\section*{Level spacings of a logarithmically bound exciton}

\textbf{Lecturer:} We work in SI units with $e>0$. An electron and a hole move in a sheet of zero thickness, at in-plane separation $r$. Their bands are parabolic and isotropic, their reduced mass is $\mu$, and the pair as a whole is at rest. The mean relative permittivity of the half-spaces above and below is $K$. The sheet responds linearly and statically to an in-plane field $\mathbf E$ with the polarization per area $\mathbf P=2\varepsilon_0 r_0\mathbf E$, which defines the screening length $r_0$. The Hamiltonian and the energy unit are
\begin{equation}
H=-\frac{\hbar^2}{2\mu}\nabla^2+V(r),\qquad U=\frac{e^2}{4\pi\varepsilon_0 r_0}.
\label{ham}
\end{equation}

\subsection*{Problem 1: The attraction at short range}

Find $V(r)$, with its zero at infinite separation, and its form for $r\ll r_0/K$.

\medskip
\textbf{Solution.}

\textbf{Student:} I would write $-e^2/(4\pi\varepsilon_0Kr)$ and be done. Why should a sheet of zero thickness change that?

\textbf{Lecturer:} Because it carries polarization charge. In the plane, a sheet charge with Fourier component $\sigma_q$ produces the potential $\sigma_q/(2\varepsilon_0Kq)$. A point charge $e$ contributes $e$ to $\sigma_q$, and the polarization contributes $-2\varepsilon_0r_0q^2\phi_q$. Solving for $\phi_q$ gives
\begin{equation}
\phi_q=\frac{e}{2\varepsilon_0\,q\,(K+r_0q)} .
\end{equation}
The pair energy is $-e\phi$. Transforming back and setting $x=Kr/r_0$ and $s=r_0q/K$, we get
\begin{equation}
V(r)=-U\int_0^\infty\frac{J_0(xs)}{1+s}\,ds .
\end{equation}
Now write $1/(1+s)=\int_0^\infty e^{-u(1+s)}du$ and use $\int_0^\infty J_0(xs)e^{-us}ds=1/\sqrt{u^2+x^2}$:
\begin{equation}
V(r)=-U f(x),\qquad f(x)=\int_0^\infty\frac{e^{-u}}{\sqrt{u^2+x^2}}\,du .
\label{full}
\end{equation}

\textbf{Student:} For large $x$ the root tends to $x$, so $f\to1/x$ and my Coulomb law returns.

\textbf{Lecturer:} Yes, at $r\gg r_0/K$. For small $x$, integrate by parts:
\begin{equation}
f(x)=\int_0^\infty e^{-u}\,\mathrm{arsinh}\frac{u}{x}\,du\;\to\;\ln\frac{2}{x}-\gamma ,
\end{equation}
because $\mathrm{arsinh}(u/x)\to\ln(2u/x)$ and $\int_0^\infty e^{-u}\ln u\,du=-\gamma$, where $\gamma$ is Euler's constant. Hence
\begin{equation}
V(r)\to U\ln\frac{r}{\ell},\qquad \ell=\frac{2e^{-\gamma}r_0}{K}.
\label{log}
\end{equation}
The length $\ell$ makes the argument of the logarithm a pure number. It shifts all levels equally.

\subsection*{Problem 2: How far the force is from logarithmic}

For a logarithm, $rV'(r)=U$. Bound the deviation for the full interaction.

\medskip
\textbf{Solution.}

\textbf{Student:} ``Far below $r_0/K$'' is too vague for me. I want an inequality.

\textbf{Lecturer:} Substitute $u=xt$, which gives $f=\int_0^\infty e^{-xt}(1+t^2)^{-1/2}dt$. Differentiate with respect to $x$ and substitute back:
\begin{equation}
rV'(r)=U g(x),\qquad g(x)=\int_0^\infty\frac{u\,e^{-u}}{\sqrt{u^2+x^2}}\,du .
\end{equation}
Since $\int_0^\infty e^{-u}du=1$,
\begin{equation}
1-g(x)=\int_0^\infty e^{-u}\left(1-\frac{u}{\sqrt{u^2+x^2}}\right)du .
\end{equation}
For $x>0$ the bracket is positive, so $g<1$. Replacing $e^{-u}$ by 1 enlarges the integral. The bracket has the antiderivative $u-\sqrt{u^2+x^2}$, which rises from $-x$ to 0. Therefore
\begin{equation}
1-x<g(x)<1\qquad(x>0).
\label{bound}
\end{equation}

\subsection*{Problem 3: The mean kinetic energy}

Find $\langle T\rangle$ for a bound state of the full interaction, and its limit when the state is small.

\medskip
\textbf{Solution.}

\textbf{Student:} The kinetic energy has $1/\mu$ in front. Surely a heavier pair has less of it.

\textbf{Lecturer:} That would follow if the wave function kept its size. Let us test the size. Compress a normalized bound state $\psi(\mathbf r)$ to $s\,\psi(s\mathbf r)$, which keeps the norm in two dimensions. The mean energy becomes
\begin{equation}
E(s)=s^2\langle T\rangle+\langle V(r/s)\rangle .
\end{equation}
An eigenstate makes the mean energy stationary, so $E'(1)=0$. This is the virial theorem:
\begin{equation}
2\langle T\rangle=\langle rV'(r)\rangle=U\langle g\rangle .
\end{equation}
Averaging the bounds (\ref{bound}) over the state gives
\begin{equation}
1-\frac{K\langle r\rangle}{r_0}<\frac{2\langle T\rangle}{U}<1 .
\label{virial}
\end{equation}
When $K\langle r\rangle/r_0\to0$, both sides close on 1 and $\langle T\rangle\to U/2$.

\textbf{Student:} For excited states as well?

\textbf{Lecturer:} For each bound state whose own mean radius meets the condition. The derivation used neither the number of nodes nor the angular momentum.

\subsection*{Problem 4: The mass drops out of the spacings}

Show how the levels depend on $\mu$ at fixed $r_0$ and $K$.

\medskip
\textbf{Solution.}

\textbf{Lecturer:} Take the logarithm (\ref{log}) as the interaction and measure length in $\lambda$:
\begin{equation}
\lambda=\frac{\hbar}{\sqrt{\mu U}},\qquad \rho=\frac r\lambda,\qquad
\frac HU=-\frac12\nabla_\rho^2+\ln\rho+\ln\frac\lambda\ell .
\end{equation}
Let $\epsilon_n$ be the eigenvalues of $-\frac12\nabla_\rho^2+\ln\rho$, which contains no parameter. Then
\begin{equation}
E_n=U\left(\epsilon_n+\ln\frac{\lambda}{\ell}\right),\qquad E_n-E_m=U(\epsilon_n-\epsilon_m).
\label{levels}
\end{equation}
The mass sits in $\lambda$ alone, and $\lambda$ cancels from the difference.

\textbf{Student:} So the mass does nothing?

\textbf{Lecturer:} It moves the whole ladder. Doubling $\mu$ lowers each level by $\frac12U\ln2$ and shrinks each state by the factor $\sqrt2$.

\textbf{Student:} But the logarithm is a limit. What becomes of the spacing when the limit is reached imperfectly?

\textbf{Lecturer:} Return to the full interaction. The mass appears in $T\propto1/\mu$ alone, so the Hellmann--Feynman theorem gives $\mu\,dE_n/d\mu=-\langle T\rangle_n$. By (\ref{virial}), each $\langle T\rangle_n$ lies below $U/2$ by less than $UK\langle r\rangle_n/(2r_0)$. For two states this means
\begin{equation}
\left|\mu\frac{d(E_n-E_m)}{d\mu}\right|<\frac U2\,\frac{K}{r_0}\max\left(\langle r\rangle_n,\langle r\rangle_m\right).
\label{drift}
\end{equation}
The larger of the two states controls the bound. A small ground state alone does not secure the spacing.

\subsection*{Problem 5: A suspended MoS$_2$ monolayer}

Model a suspended MoS$_2$ monolayer with $K=1$, an assumed screening length $r_0=4$ nm and an assumed reduced mass $\mu=0.25\,m_e$. Does its ground state reach $2\langle T\rangle=U$ within a tolerance of 10\,\%? How much does the first spacing between states of zero angular momentum change when $\mu$ is doubled?

\medskip
\textbf{Solution.}

\textbf{Student:} The assumed numbers decide the answer, then.

\textbf{Lecturer:} They do, so the answer belongs to this model. It has $U=360$ meV and $\lambda=0.920$ nm. The one parameter left is
\begin{equation}
\delta=\frac{K\lambda}{r_0}=0.230,\qquad \frac HU=-\frac12\nabla_\rho^2-f(\delta\rho).
\end{equation}
Expand the radial function in ten exponentials, normalized with the weight $\rho\,d\rho$:
\begin{equation}
\varphi_i=2a_ie^{-a_i\rho},\qquad a_i=0.35\times 1.5^{\,i},\qquad i=0,\dots,9 .
\end{equation}
With $p=a_i+a_j$, the overlap, kinetic and logarithmic matrices are
\begin{equation}
S_{ij}=\frac{4a_ia_j}{p^2},\qquad T_{ij}=\frac{a_ia_j}{2}S_{ij},\qquad (\ln\rho)_{ij}=S_{ij}(1-\gamma-\ln p).
\end{equation}

\textbf{Student:} And the full interaction? It is itself an integral.

\textbf{Lecturer:} Do the $\rho$ integral first. The matrix element of $-f$ is $-4a_ia_jG(p)$, with
\begin{equation}
G(p)=\int_0^\infty\frac{dt}{\sqrt{1+t^2}\,(p+\delta t)^2}=-\frac{d}{dp}\int_0^{\pi/2}\frac{d\theta}{p\cos\theta+\delta\sin\theta},
\end{equation}
where $t=\tan\theta$. The angular integral equals $[\mathrm{arsinh}(p/\delta)+\mathrm{arsinh}(\delta/p)]/D$ with $D=\sqrt{p^2+\delta^2}$. Differentiation yields
\begin{equation}
G(p)=\frac{p}{D^3}\left[\mathrm{arsinh}\frac p\delta+\mathrm{arsinh}\frac\delta p\right]-\frac{p-\delta}{pD^2}.
\end{equation}
The levels follow from the generalized eigenvalue problem with overlap $S$. Doubling the mass halves $T_{ij}$ when $\lambda$ is kept as the length unit.

\textbf{Student:} Ten functions could be too few.

\textbf{Lecturer:} Add one exponent at each end of the set. The two lowest levels of the logarithmic and of the full model, at both masses, then move by less than a thousandth of $U$.

To get $\langle T\rangle$, multiply the kinetic term by $1\pm0.01$ and take the difference quotient of the ground-state energy. To get $\langle\rho\rangle$, add $\pm0.01\,\rho$ to $H/U$ and do the same. The full model gives
\begin{equation}
E_0=-570\ \mathrm{meV},\qquad \frac{K\langle r\rangle}{r_0}=0.226,\qquad \frac{2\langle T\rangle}{U}=0.840.
\end{equation}

\textbf{Student:} Inequality (\ref{virial}) holds, since the last number lies between $1-K\langle r\rangle/r_0$ and 1. But it is not 1.

\textbf{Lecturer:} The shortfall is 16.0\,\%, which exceeds the tolerance of 10\,\%. The ground state of this model fails the test.

\textbf{Student:} And the spacing?

\textbf{Lecturer:} Compare the two interactions, with the same $U$ in both:

\begin{center}
\begin{tabular}{lcc}
First spacing (meV) & mass $\mu$ & mass $2\mu$\\ \hline
logarithm & 409 & 409\\
full interaction & 306 & 331
\end{tabular}
\end{center}

For the logarithm, the spacing is independent of mass, as (\ref{levels}) requires. With the full interaction it grows by 24.5 meV on doubling the mass.

The plot below shows the first spacing between states of zero angular momentum against the reduced mass, with $r_0=4$ nm and $K=1$ held fixed; the vertical lines mark the assumed mass of $0.25\,m_e$ and its double. With the full interaction, the spacing stays below the constant value of the logarithm and grows toward it as the mass increases.

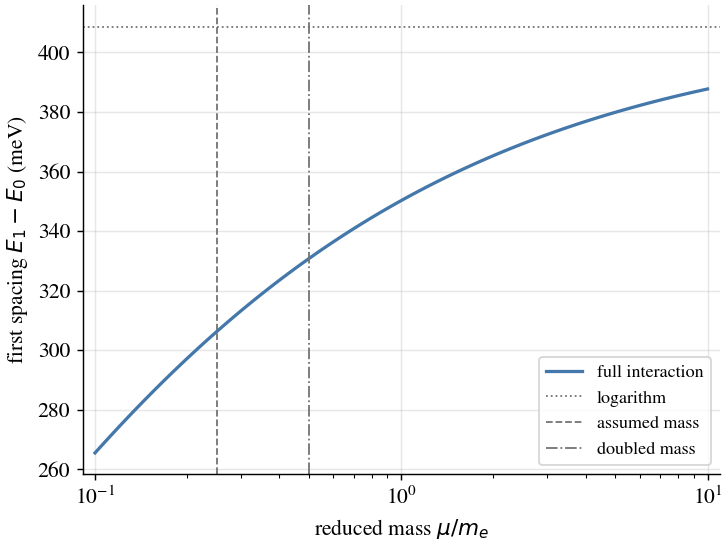

\textbf{Student:} Why does it grow?

\textbf{Lecturer:} The excited state has $2\langle T\rangle/U=0.623$, less than the ground state. By the Hellmann--Feynman theorem, a small increase of the mass therefore lowers the ground state more than the excited state, and the gap widens. When both states satisfy $K\langle r\rangle\ll r_0$, both mean kinetic energies are close to $U/2$ by (\ref{virial}), and by (\ref{drift}) the derivative of the spacing with respect to $\ln\mu$ is small compared with $U$.